\section{Guggenheim invariance of single-ion activities}

The electrochemical potentials of the ions in a solution do not determine the activity coefficient of any one ion. They determine the combinations in which the charges cancel. This appendix derives that statement, counts the combinations, shows how a convention completes the set, and applies the result to calcium chloride measured with a calcium and a chloride selective electrode.

\subsection{Premises and conventions}

Each solution phase $\alpha$ is uniform in composition, temperature $T$ and pressure $p$. All solutions have the same solvent, temperature and pressure. The phase contains $N$ ionic species $i$ with charge numbers $z_i\neq 0$ and molalities $m_i^{\alpha}>0$, and it is electroneutral:
\begin{equation}
\sum_i z_i m_i^{\alpha}=0 .
\label{eq:neutral}
\end{equation}
The electrochemical potential is divided into four terms,
\begin{equation}
\tilde\mu_i^{\alpha}=\mu_i^{\circ}+RT\ln\frac{m_i^{\alpha}}{m^{\circ}}+RT\ln\gamma_i^{\alpha}+z_iF\phi^{\alpha},
\label{eq:split}
\end{equation}
where $m^{\circ}=1\ \mathrm{mol\,kg^{-1}}$ is the standard molality, $\gamma_i^{\alpha}$ the activity coefficient and $\phi^{\alpha}$ the inner electric potential. The activity is $a_i^{\alpha}=\gamma_i^{\alpha}m_i^{\alpha}/m^{\circ}$. One fixed set of standard potentials $\mu_i^{\circ}$ serves all the solutions. The activity coefficients are normalised at infinite dilution:
\begin{equation}
\gamma_i^{\alpha}\to 1\quad\text{when all } m_j^{\alpha}\to 0 .
\label{eq:dilute}
\end{equation}

The thermodynamic data are the temperature, the pressure, the compositions and the electrochemical potentials. A quantity is called thermodynamically defined if these data fix its value. The potential $\phi^{\alpha}$ is not itself among the data; it enters through \eqref{eq:split}.

\subsection{The shift and its uniqueness}

Choose a real number $c^{\alpha}$ for each phase and replace
\begin{equation}
\ln\gamma_i^{\alpha}\to\ln\gamma_i^{\alpha}+z_ic^{\alpha},\qquad
\phi^{\alpha}\to\phi^{\alpha}-\frac{RT}{F}c^{\alpha}.
\label{eq:shift}
\end{equation}
The same $c^{\alpha}$ applies to every ion of the phase, while different phases may have different values. The first replacement adds $RTz_ic^{\alpha}$ to the right side of \eqref{eq:split}. The second adds
\begin{equation}
z_iF\left(-\frac{RT}{F}c^{\alpha}\right)=-RTz_ic^{\alpha}.
\end{equation}
The two contributions cancel for each ion, so every $\tilde\mu_i^{\alpha}$ keeps its value.

Conversely, let two descriptions of the same phase have the same data. Denote the differences between them by $\delta\ln\gamma_i^{\alpha}$ and $\delta\phi^{\alpha}$. The standard potentials and molalities are common to both, and subtraction of \eqref{eq:split} gives
\begin{equation}
0=RT\,\delta\ln\gamma_i^{\alpha}+z_iF\,\delta\phi^{\alpha}.
\end{equation}
With $c^{\alpha}=-F\,\delta\phi^{\alpha}/(RT)$ this becomes $\delta\ln\gamma_i^{\alpha}=z_ic^{\alpha}$. Two descriptions with the same data therefore differ by a shift \eqref{eq:shift}, and by nothing else.

The normalisation \eqref{eq:dilute} restricts the shift to functions of composition with $c^{\alpha}\to 0$ at infinite dilution. It leaves the value at finite molality free. For example, $c^{\alpha}=b\sqrt{I^{\alpha}/m^{\circ}}$ satisfies the restriction for every real $b$, where the ionic strength is
\begin{equation}
I^{\alpha}=\frac12\sum_i z_i^2m_i^{\alpha}.
\label{eq:ionic}
\end{equation}
At a given finite composition, a suitable $b$ gives $c^{\alpha}$ any chosen real value.

\subsection{Which combinations are defined}

Consider one phase and omit its label. Write $g_i=\ln\gamma_i$. A linear combination with fixed coefficients $\nu_i$ changes under the shift as
\begin{equation}
\sum_i\nu_ig_i\to\sum_i\nu_ig_i+c\sum_i\nu_iz_i .
\label{eq:linear}
\end{equation}
It keeps its value for every $c$ if and only if
\begin{equation}
\sum_i\nu_iz_i=0 .
\label{eq:condition}
\end{equation}
A single $\ln\gamma_k$ has $\nu_k=1$ and all other coefficients zero. Its sum in \eqref{eq:condition} is $z_k\neq0$, so it is not thermodynamically defined.

Invariance is necessary for a quantity to be defined. It remains to show that the data do supply the neutral combinations. Multiply \eqref{eq:split} by $\nu_i$ and add. The potential drops out by \eqref{eq:condition}, and
\begin{equation}
RT\sum_i\nu_i\ln\gamma_i=\sum_i\nu_i\tilde\mu_i-\sum_i\nu_i\mu_i^{\circ}-RT\sum_i\nu_i\ln\frac{m_i}{m^{\circ}} .
\label{eq:extract}
\end{equation}
The standard term follows from the same data on dilution, because \eqref{eq:dilute} removes the left side in that limit:
\begin{equation}
\sum_i\nu_i\mu_i^{\circ}=\lim_{\text{all }m_j\to0}\left[\sum_i\nu_i\tilde\mu_i-RT\sum_i\nu_i\ln\frac{m_i}{m^{\circ}}\right].
\end{equation}
Every term on the right of \eqref{eq:extract} is then known. A linear combination of the $\ln\gamma_i$ is thus thermodynamically defined exactly when it satisfies \eqref{eq:condition}.

The argument extends to nonlinear functions. Let $f(g_1,\dots,g_N)$ be unchanged by every shift, and select one ion $k$. The choice $c=-g_k/z_k$ sets the $k$th argument to zero and turns each other argument into
\begin{equation}
h_i=g_i-\frac{z_i}{z_k}g_k,\qquad i\neq k .
\label{eq:h}
\end{equation}
Since $f$ has kept its value, it is a function of the $h_i$. Each $h_i$ is a neutral combination, with $\nu_i=1$ and $\nu_k=-z_i/z_k$. No nonlinear construction can therefore yield more information on the coefficients than the neutral sums contain.

\subsection{Counting, and several phases}

The number of independent neutral combinations follows from \eqref{eq:condition}. Because $z_k\neq0$, the condition can be solved for one coefficient,
\begin{equation}
\nu_k=-\frac1{z_k}\sum_{i\neq k}\nu_iz_i ,
\end{equation}
while the other $N-1$ coefficients are free. Substitution into the linear combination gives
\begin{equation}
\sum_i\nu_ig_i=\sum_{i\neq k}\nu_i\left(g_i-\frac{z_i}{z_k}g_k\right)=\sum_{i\neq k}\nu_ih_i .
\end{equation}
The $h_i$ therefore span all neutral combinations. They are independent, because $g_i$ with $i\neq k$ occurs in $h_i$ and in no other member of the set. There are $N-1$ of them. One number is missing from the $N$ logarithms, and it corresponds to the one parameter $c$.

For several phases the combination is $\sum_{\alpha}\sum_i\nu_i^{\alpha}\ln\gamma_i^{\alpha}$, and the shift changes it by
\begin{equation}
\sum_{\alpha}c^{\alpha}\sum_i\nu_i^{\alpha}z_i .
\end{equation}
The $c^{\alpha}$ are independent. Setting all but one of them to zero shows that the charges must cancel within each phase separately. The ratio $\gamma_i^{\alpha}/\gamma_i^{\beta}$ of one ion in two phases has $\nu_i^{\alpha}=1$ and $\nu_i^{\beta}=-1$. Its total charge sum vanishes, but the sums in the individual phases are $z_i$ and $-z_i$, so this ratio is not defined either.

\subsection{The Gibbs--Duhem equation does not fix the shift}

At constant $T$ and $p$ the Gibbs--Duhem equation for a solution with solvent $\mathrm w$ of molar mass $M_{\mathrm w}$ reads
\begin{equation}
\frac1{M_{\mathrm w}}d\mu_{\mathrm w}+\sum_i m_i\,d\tilde\mu_i=0 .
\end{equation}
Insert \eqref{eq:split}. The electrical part is $F\,d\phi\sum_im_iz_i$, which is zero by \eqref{eq:neutral}. What remains is
\begin{equation}
\frac1{M_{\mathrm w}}d\mu_{\mathrm w}+RT\sum_i m_i\,d\ln\frac{m_i}{m^{\circ}}+RT\sum_i m_i\,d\ln\gamma_i=0 .
\end{equation}
A shift with composition-dependent $c$ adds
\begin{equation}
RT\sum_i m_iz_i\,dc=RT\,dc\sum_i m_iz_i=0 .
\end{equation}
Solvent data combined with this equation consequently accept every choice of $c$.

\subsection{How a convention completes the set}

A convention supplies one further equation. Let it have the linear form $\sum_iw_i\ln\gamma_i=\Gamma$, with chosen coefficients $w_i$ and a chosen function $\Gamma$ of composition that vanishes at infinite dilution. Start from any admissible description $g_i$ and require the shifted coefficients to obey the convention:
\begin{equation}
\sum_iw_i(g_i+z_ic)=\Gamma .
\end{equation}
If $\sum_iw_iz_i\neq0$, this has the single solution
\begin{equation}
c=\frac{\Gamma-\sum_iw_ig_i}{\sum_iw_iz_i}.
\label{eq:cfix}
\end{equation}
If $\sum_iw_iz_i=0$, the shift cancels from the requirement, and $c$ stays free.

When the convention names one ion $k$, then $w_k=1$, the other $w_i$ are zero, and $c=(\Gamma-g_k)/z_k$. The remaining coefficients become
\begin{equation}
\ln\gamma_i=g_i+\frac{z_i}{z_k}(\Gamma-g_k)=h_i+\frac{z_i}{z_k}\Gamma .
\label{eq:complete}
\end{equation}
The first term is thermodynamic, the second conventional. The starting description has disappeared except through the invariant $h_i$, so all workers who use the same data and the same $\Gamma$ obtain the same coefficients.

The Bates--Guggenheim convention names the chloride ion and sets
\begin{equation}
\log_{10}\gamma_{\mathrm{Cl}}=-A\,s,\qquad
s=\frac{\sqrt{I/m^{\circ}}}{1+B\sqrt{I/m^{\circ}}},\qquad B=1.5,
\label{eq:bg}
\end{equation}
where $A$ is the Debye--H\"uckel coefficient of the solvent for decadic logarithms. It is applied here for $I\le 0.1\ \mathrm{mol\,kg^{-1}}$. Since $s\to0$ on dilution, it respects \eqref{eq:dilute}.

\subsection{Calcium chloride}

Calcium chloride of molality $m$ is treated as fully dissociated, so that $m_{\mathrm{Ca}}=m$ and $m_{\mathrm{Cl}}=2m$. Equation \eqref{eq:ionic} gives $I=\frac12(4m+2m)=3m$. With $N=2$ there is one independent neutral combination. For $k=\mathrm{Cl}$, $z_k=-1$ and $z_{\mathrm{Ca}}=2$, equation \eqref{eq:h} yields
\begin{equation}
h_{\mathrm{Ca}}=\ln\gamma_{\mathrm{Ca}}+2\ln\gamma_{\mathrm{Cl}}=3\ln\gamma_\pm ,
\label{eq:mean}
\end{equation}
which defines the mean activity coefficient $\gamma_\pm$. The Bates--Guggenheim coefficient of calcium follows from \eqref{eq:complete}:
\begin{equation}
\ln\gamma_{\mathrm{Ca}}=3\ln\gamma_\pm+2As\ln10 .
\label{eq:ca}
\end{equation}

The chemical potential of the neutral salt is
\begin{equation}
\mu_{\mathrm{salt}}=\tilde\mu_{\mathrm{Ca}}+2\tilde\mu_{\mathrm{Cl}}
=\mu_{\mathrm{Ca}}^{\circ}+2\mu_{\mathrm{Cl}}^{\circ}+RT\ln\frac{4m^3\gamma_\pm^3}{(m^{\circ})^3}.
\label{eq:salt}
\end{equation}
The potential has cancelled because $2-2=0$.

\subsection{The cell with two selective electrodes}

Each model electrode consists of an ideal membrane, an inner solution of fixed composition and a silver wire coated with silver chloride. The calcium membrane passes calcium ions and nothing else; the chloride membrane passes chloride ions and nothing else. The inner solution of the calcium electrode is calcium chloride of molality $m'$ and mean coefficient $\gamma_\pm'$. No current flows, and each membrane and each wire is at equilibrium.

At each wire the reaction $\mathrm{AgCl}+e^-\rightleftharpoons\mathrm{Ag}+\mathrm{Cl}^-$ imposes
\begin{equation}
\tilde\mu_e=\mu_{\mathrm{Ag}}-\mu_{\mathrm{AgCl}}+\tilde\mu_{\mathrm{Cl}}^{\mathrm{in}}
\equiv K+\tilde\mu_{\mathrm{Cl}}^{\mathrm{in}} .
\label{eq:wire}
\end{equation}
The solids are pure and identical in both electrodes, so $K$ is common.

In the calcium electrode the membrane equates $\tilde\mu_{\mathrm{Ca}}^{\mathrm{in}}$ with the value $\tilde\mu_{\mathrm{Ca}}$ in the sample. The salt potential $\mu_{\mathrm{salt}}'$ of the inner solution then gives $\tilde\mu_{\mathrm{Cl}}^{\mathrm{in}}=\frac12(\mu_{\mathrm{salt}}'-\tilde\mu_{\mathrm{Ca}})$, and
\begin{equation}
\tilde\mu_e^{(\mathrm{Ca})}=K+\tfrac12\left(\mu_{\mathrm{salt}}'-\tilde\mu_{\mathrm{Ca}}\right).
\label{eq:caterm}
\end{equation}
In the chloride electrode the membrane equates the chloride potentials directly:
\begin{equation}
\tilde\mu_e^{(\mathrm{Cl})}=K+\tilde\mu_{\mathrm{Cl}} .
\label{eq:clterm}
\end{equation}

The cell voltage $E$ is the potential of the calcium terminal minus that of the chloride terminal. Both terminals are silver, and the electron has charge number $-1$, so
\begin{equation}
E=-\frac{\tilde\mu_e^{(\mathrm{Ca})}-\tilde\mu_e^{(\mathrm{Cl})}}{F}
=\frac{\tilde\mu_{\mathrm{Ca}}+2\tilde\mu_{\mathrm{Cl}}-\mu_{\mathrm{salt}}'}{2F}
=\frac{\mu_{\mathrm{salt}}-\mu_{\mathrm{salt}}'}{2F}.
\end{equation}
Equation \eqref{eq:salt} for the two solutions turns this into
\begin{equation}
E=\frac{3RT}{2F}\ln\frac{m\gamma_\pm}{m'\gamma_\pm'} .
\label{eq:emf}
\end{equation}
Although each membrane responds to one kind of ion, the voltage contains mean activity coefficients alone.

\subsection{One selective electrode against a reference}

Replace the chloride electrode by a coated silver wire in a chloride solution $r$ that meets the sample at a liquid junction. Equation \eqref{eq:wire} gives $\tilde\mu_e^{(r)}=K+\tilde\mu_{\mathrm{Cl}}^{r}$ at this wire. With \eqref{eq:caterm} the voltage of the calcium electrode against the reference is
\begin{equation}
E_r=\frac1F\left[\tfrac12\left(\tilde\mu_{\mathrm{Ca}}-\mu_{\mathrm{salt}}'\right)+\tilde\mu_{\mathrm{Cl}}^{r}\right].
\end{equation}
Insertion of \eqref{eq:split} gives
\begin{equation}
E_r=E_0+\frac{RT}{2F}\ln a_{\mathrm{Ca}}+\frac{RT}{F}\ln a_{\mathrm{Cl}}^{r}+\phi-\phi^{r},
\label{eq:ref}
\end{equation}
with $E_0=(\mu_{\mathrm{Ca}}^{\circ}+2\mu_{\mathrm{Cl}}^{\circ}-\mu_{\mathrm{salt}}')/(2F)$. Under independent shifts $c$ in the sample and $c^{r}$ in the reference solution, the two logarithmic terms change by $RT(c-c^{r})/F$, and $\phi-\phi^{r}$ changes by the opposite amount. The reading fixes the sum. A value of $\gamma_{\mathrm{Ca}}$ can be extracted from it after a value has been assigned to the junction term $\phi-\phi^{r}$ and to $a_{\mathrm{Cl}}^{r}$, and that assignment is again a choice of $c$ and $c^{r}$.

\subsection{Numerical illustration}

A model calcium chloride sample of molality $m=0.03\ \mathrm{mol\,kg^{-1}}$ is measured at $T=298.15$ K with the two selective electrodes. The inner solution of the calcium electrode has $m'=0.01\ \mathrm{mol\,kg^{-1}}$ and an assumed mean coefficient $\gamma_\pm'=0.73$. The given reading is $E=36.7$ mV. The solvent has an assumed coefficient $A=0.51$.

Solving \eqref{eq:emf} for the unknown gives
\begin{equation}
\gamma_\pm=\gamma_\pm'\frac{m'}{m}\exp\left(\frac{2FE}{3RT}\right)=0.631.
\end{equation}
This value depends on no single-ion convention.

The ionic strength is $I=3m=0.0900\ \mathrm{mol\,kg^{-1}}$, within the adopted range of \eqref{eq:bg}, and $s=0.207$. The Bates--Guggenheim convention \eqref{eq:bg} and equation \eqref{eq:ca} give
\begin{equation}
\gamma_{\mathrm{Cl}}=0.784,\qquad \gamma_{\mathrm{Ca}}=0.408 .
\end{equation}

For comparison, define a second convention that names calcium instead:
\begin{equation}
\log_{10}\gamma_{\mathrm{Ca}}^{*}=-4As .
\end{equation}
It also vanishes on dilution. Equation \eqref{eq:mean} with the same $\gamma_\pm$ then gives
\begin{equation}
\gamma_{\mathrm{Ca}}^{*}=0.378,\qquad \gamma_{\mathrm{Cl}}^{*}=0.814 .
\end{equation}
The shift from the first convention to the second follows from the calcium coefficients:
\begin{equation}
c=\frac12\ln\frac{\gamma_{\mathrm{Ca}}^{*}}{\gamma_{\mathrm{Ca}}}
=-\frac32\ln\gamma_\pm-3As\ln10=-0.0373.
\end{equation}
The chloride coefficients obey $\ln\gamma_{\mathrm{Cl}}^{*}=\ln\gamma_{\mathrm{Cl}}-c$, as $z_{\mathrm{Cl}}=-1$ requires. The inner potential of the sample changes by
\begin{equation}
\phi^{*}-\phi=-\frac{RT}{F}c=0.959\ \mathrm{mV}.
\end{equation}

Both conventions return the same voltage of 36.7 mV between the two selective electrodes. In \eqref{eq:ref}, with the description of the reference solution unchanged, they also return the same $E_r$, provided that the junction term $\phi-\phi^{r}$ is changed by the 0.959 mV just found. The calcium coefficient has moved from 0.408 to 0.378, while every electrochemical potential and the mean coefficient 0.631 have stayed the same.

Whereas the mean coefficient is the same for every shift $c$, the calcium coefficient rises with $c$ and the chloride coefficient falls. The figure shows all three for the sample with $m=0.03\ \mathrm{mol\,kg^{-1}}$, $T=298.15$ K and $E=36.7$ mV held fixed, with $c$ counted from the Bates--Guggenheim convention. The vertical lines mark the two conventions compared above, and the three curves meet at the shift that makes the two ionic coefficients equal.

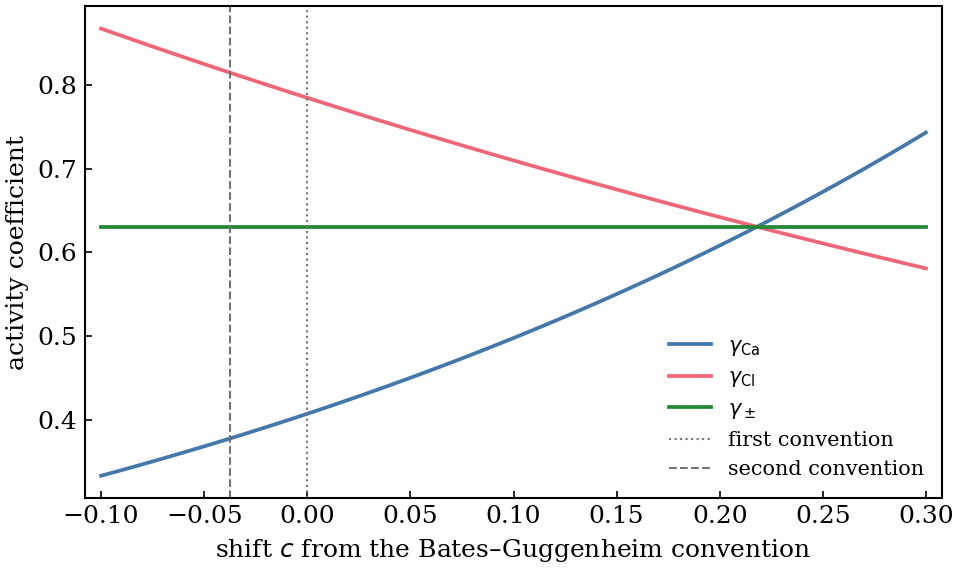

